# Inferring the gap and dipole of a model H₂⁺ from exact quasienergy crossings

## The model and the data

Take H₂⁺ with its nuclei clamped on the $z$ axis, in a field $F\cos\omega t$ along that axis, in the dipole approximation. Let $P$ invert the electron coordinate through the midpoint of the nuclei. It commutes with the field-free Hamiltonian and reverses the dipole $\mu=-ez$.

The model keeps an even bound state $g$ and an odd bound state $u$ lying $\Delta$ above it, and omits ionisation and damping. With $\sigma_z=|u\rangle\langle u|-|g\rangle\langle g|$ and phases chosen to make $d=\langle u|\mu|g\rangle$ positive,

$$H(t)=\frac{\Delta}{2}\sigma_z-V\cos\omega t\;\sigma_x,\qquad V=dF,\qquad \mu=d\sigma_x,\qquad P=-\sigma_z .$$

Write $T=2\pi/\omega$ for the period and $W=\hbar\omega$ for the photon energy. By Floquet's theorem there is a basis of solutions $e^{-i\varepsilon t/\hbar}\phi(t)$ with $T$-periodic modes $\phi$. The modes and their quasienergies $\varepsilon$ obey

$$K\phi=\varepsilon\phi,\qquad K=H(t)-i\hbar\,\partial_t .$$

The following data are made for the exercise. They give the photon energy at which the quasienergy growing out of $g$ equals the one growing out of $u$, lowered by $2W$.

| Reading $i$ | Amplitude $F_i$ (V/nm) | Crossing energy $W_i$ (eV) |
|---|---|---|
| 1 | 1.0 | 1.5622 |
| 2 | 3.0 | 1.5799 |

The two energies have independent errors of standard deviation $\sigma=$ 0.0003 eV. All field amplitudes share one further independent calibration error, of relative standard deviation $\sigma_F=$ 3 %.

**Your task is to find $\Delta$ and $d$, with their uncertainties.** Answer each question before reading on.

## Step 1: Find the symmetry

> **Predict.** Inversion reverses the coupling to the field. Which operation on time reverses it again?

A shift by half a period does, so $PH(t+T/2)P=H(t)$. Define the generalised parity

$$(G\phi)(t)=P\,\phi(t+T/2).$$

The shift commutes with $\partial_t$, hence $[G,K]=0$. On $T$-periodic functions $G^2=1$, so the eigenvalues of $G$ are $\eta=\pm1$.

Use the basis $|g,m\rangle=|g\rangle e^{im\omega t}$ and $|u,m\rangle=|u\rangle e^{im\omega t}$, with integer $m$ and a scalar product averaged over one period. The shift multiplies $e^{im\omega t}$ by $(-1)^m$, which gives:

| State | Quasienergy at $V=0$ | $\eta$ |
|---|---|---|
| $g,m$ | $-\Delta/2+mW$ | $(-1)^m$ |
| $u,m$ | $\Delta/2+mW$ | $-(-1)^m$ |

The field connects $|g,m\rangle$ to $|u,m\pm1\rangle$ with matrix element $-V/2$. Thus $K$ splits into two tridiagonal blocks, one for each $\eta$.

## Step 2: Decide which levels cross

> **Predict.** At zero field, $|g,0\rangle$ and $|u,-N\rangle$ meet when $\Delta=NW$. For which positive integers $N$ does symmetry protect the crossing?

The first state has $\eta=+1$ and the second has $\eta=-(-1)^N$. For odd $N$ they share a block, and $G$ does not prevent their mixing. At $N=1$ the direct element $-V/2$ opens a gap $V$, to first order.

For even $N=2n$ they lie in different blocks. In a weak field each level is isolated within its block and depends continuously on $W$ and $V$. Their difference changes sign across $W=\Delta/2n$ at zero field, so it still changes sign in a sufficiently weak field and must vanish in between. **The crossing near $\Delta=2nW$ is exact.** The data describe $n=1$.

## Step 3: Locate the crossing

> **Predict.** The two levels are degenerate at the crossing. Do you need degenerate perturbation theory?

You do not, because each block can be treated separately. For $V\ll\Delta$ and $W$ near $\Delta/2$, the state $|g,0\rangle$ shifts in second order by

$$-\frac{V^2}{4}\left(\frac1{\Delta+W}+\frac1{\Delta-W}\right)=-\frac{V^2\Delta}{2(\Delta^2-W^2)} .$$

The state $|u,-2\rangle$ shifts by the opposite amount. Odd orders vanish, since conjugation with $P$ changes $V$ to $-V$ without changing the spectrum. Equating the two quasienergies gives

$$2W=\Delta+\frac{V^2\Delta}{\Delta^2-W^2}+O(V^4).$$

Insert $W=\Delta/2$ in the term that is already of second order. The crossing then lies at

$$W_c=a+bF^2+O(F^4),\qquad a=\frac{\Delta}{2},\qquad b=\frac{2d^2}{3\Delta}.$$

## Step 4: Invert the data

> **Predict.** Which parameter follows from the intercept alone, and which needs the slope too?

Put $s_i=F_i^2$ and $D=s_2-s_1$, and drop the fourth-order term. The line through the readings has

$$a=\frac{s_2W_1-s_1W_2}{D},\qquad b=\frac{W_2-W_1}{D},$$

and the parameters are

$$\Delta=2a,\qquad d=\sqrt{3ab}.$$

The data give $a=$ 1.5600 eV and $b=$ 2.21 meV nm²/V². Hence $\Delta=$ 3.1200 eV and $d=$ 1.92 $ea_0$, where $a_0$ is the Bohr radius. At the stronger field the expansion parameter is $V/\Delta=$ 0.098.

## Step 5: Carry the errors through

> **Predict.** Are the errors of $a$ and $b$ independent? Does the field calibration affect $\Delta$?

Raising $W_2$ raises $b$ and lowers $a$, and raising $W_1$ does the reverse, so the errors are anticorrelated. Both coefficients are linear in the readings, which gives

$$\operatorname{var}a=\frac{\sigma^2(s_1^2+s_2^2)}{D^2},\qquad \operatorname{var}b=\frac{2\sigma^2}{D^2},\qquad \operatorname{cov}(a,b)=-\frac{\sigma^2(s_1+s_2)}{D^2}.$$

For a positive quantity $q(a,b)$, let $A=\partial\ln q/\partial a$ and $B=\partial\ln q/\partial b$. To first order $\delta q/q=A\,\delta a+B\,\delta b$. Squaring and averaging yields

$$\left(\frac{\sigma_q}{q}\right)^2=A^2\operatorname{var}a+2AB\operatorname{cov}(a,b)+B^2\operatorname{var}b. \tag{1}$$

For the gap this is $\sigma_\Delta=2\sqrt{\operatorname{var}a}$. For the dipole, $A=1/(2a)$ and $B=1/(2b)$ give a relative error of 1.2 %.

Now suppose that the stated fields are $\lambda$ times the true ones. The $s_i$ and $D$ acquire a factor $\lambda^2$, so $a$ is unchanged, $b$ is divided by $\lambda^2$, and $d$ is divided by $\lambda$. Calibration therefore leaves $\Delta$ alone and adds $\sigma_F^2$ to the relative variance of $d$, where it is the larger contribution. The model's parameters are

- $\Delta=$ 3.1200 ± 0.0007 eV,
- $d=$ 1.92 ± 0.06 $ea_0$.

To estimate the error from dropping higher orders, put these parameters into the two blocks of $K$, truncated at $|m|\le8$. Find their crossing at both fields and invert those energies as in Step 4. The recovered $\Delta$ is off by 0.023 meV and the recovered $d$ by −0.29 %. Both offsets are smaller in magnitude than the errors caused by the energy readings.

The inversion of Step 4 amounts to drawing a straight line through the two readings in a plot of $W_c$ against $F^2$, with intercept $a=\Delta/2$ and slope $b=2d^2/3\Delta$. The figure compares this line with the crossing found numerically from the blocks of $K$, for fixed $\Delta=$ 3.1200 eV and $d=$ 1.92 $ea_0$. The two nearly coincide over the range of the readings, while at stronger fields the higher orders bend the numerical curve below the line.

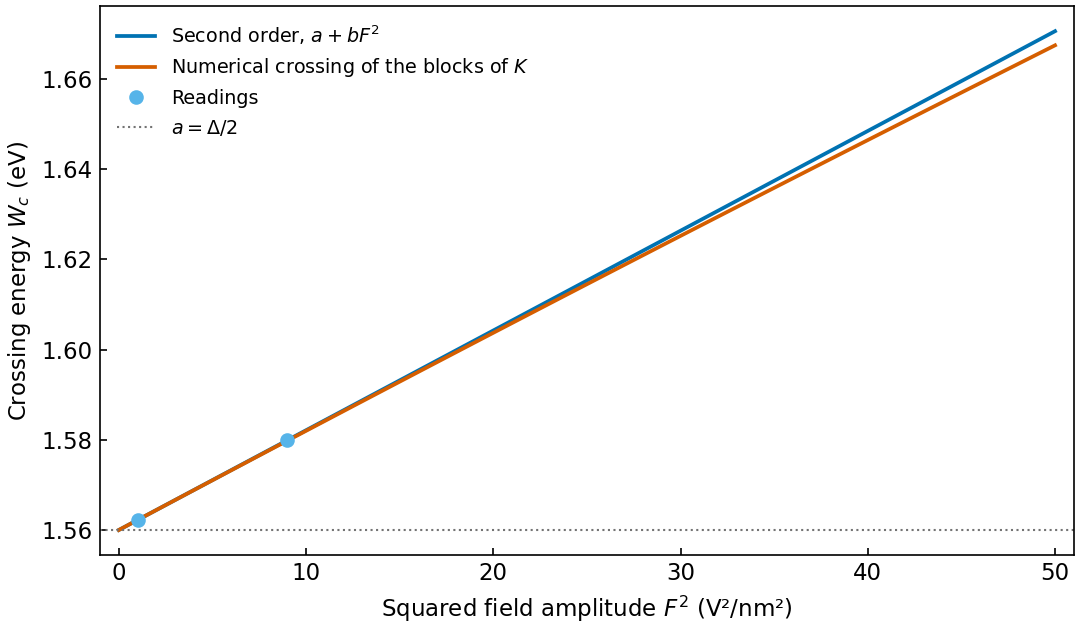

## Step 6: Check with a harmonic

> **Predict.** Which harmonics can the dipole of a mode with definite $\eta$ contain?

Such a mode obeys $\phi(t+T/2)=\eta P\phi(t)$. Since $P\mu P=-\mu$,

$$\langle\mu\rangle(t+T/2)=-\langle\mu\rangle(t).$$

Its Fourier coefficients satisfy $(-1)^k\mu_k=-\mu_k$, so **only odd harmonics survive**. A nondegenerate mode has definite $\eta$ because $G$ commutes with $K$. At a crossing, modes of opposite $\eta$ can be superposed. Their cross term in the dipole is unchanged by the half-period shift and so carries even harmonics.

For the third harmonic, let $X,Y,Z$ be the expectation values of the Pauli matrices, and let primes denote derivatives with respect to $\theta=\omega t$. The Heisenberg equations give

$$WX'=-\Delta Y,\qquad WY'=\Delta X+2VZ\cos\theta,\qquad WZ'=-2VY\cos\theta .$$

Eliminating $Y$ leaves

$$W^2X''+\Delta^2X=-2\Delta VZ\cos\theta,\qquad Z'=\frac{2V}{\Delta}X'\cos\theta .$$

Follow the mode growing out of $g$, in a weak field and away from $\Delta=W$ and $\Delta=3W$. Starting from $Z=-1$, the first equation gives $X=X_1\cos\theta$ with $X_1=2\Delta V/(\Delta^2-W^2)$. The second then adds $(VX_1/2\Delta)\cos2\theta$ to $Z$. This term drives the first equation with $-\tfrac12V^2X_1\cos3\theta$, producing a response $X_3\cos3\theta$. To leading order,

$$r=\frac{X_3}{X_1}=\frac{V^2}{2(9W^2-\Delta^2)}=\frac{3abF^2}{2(9W^2-4a^2)} .$$

A third reading made for the exercise gives $r=$ 0.00122 ± 0.00005 at $F=$ 1.0 V/nm and $W=$ 1.25 eV, with this photon energy taken as error-free.

The crossings predict $r=$ 0.00120 ± 0.00003. The uncertainty follows from (1) with $A=1/a+8a/(9W^2-4a^2)$ and $B=1/b$. Prediction and reading agree within their combined standard deviation.

> **Predict.** Can this third reading remove the calibration error of $d$?

It cannot. The Hamiltonian contains $d$ and $F$ through the product $dF$ alone, so replacing $F$ by $\lambda F$ and $d$ by $d/\lambda$ changes neither a crossing energy nor a harmonic ratio. These data determine $\Delta$ and the couplings $dF_i$, and separating $d$ from them requires the field calibration.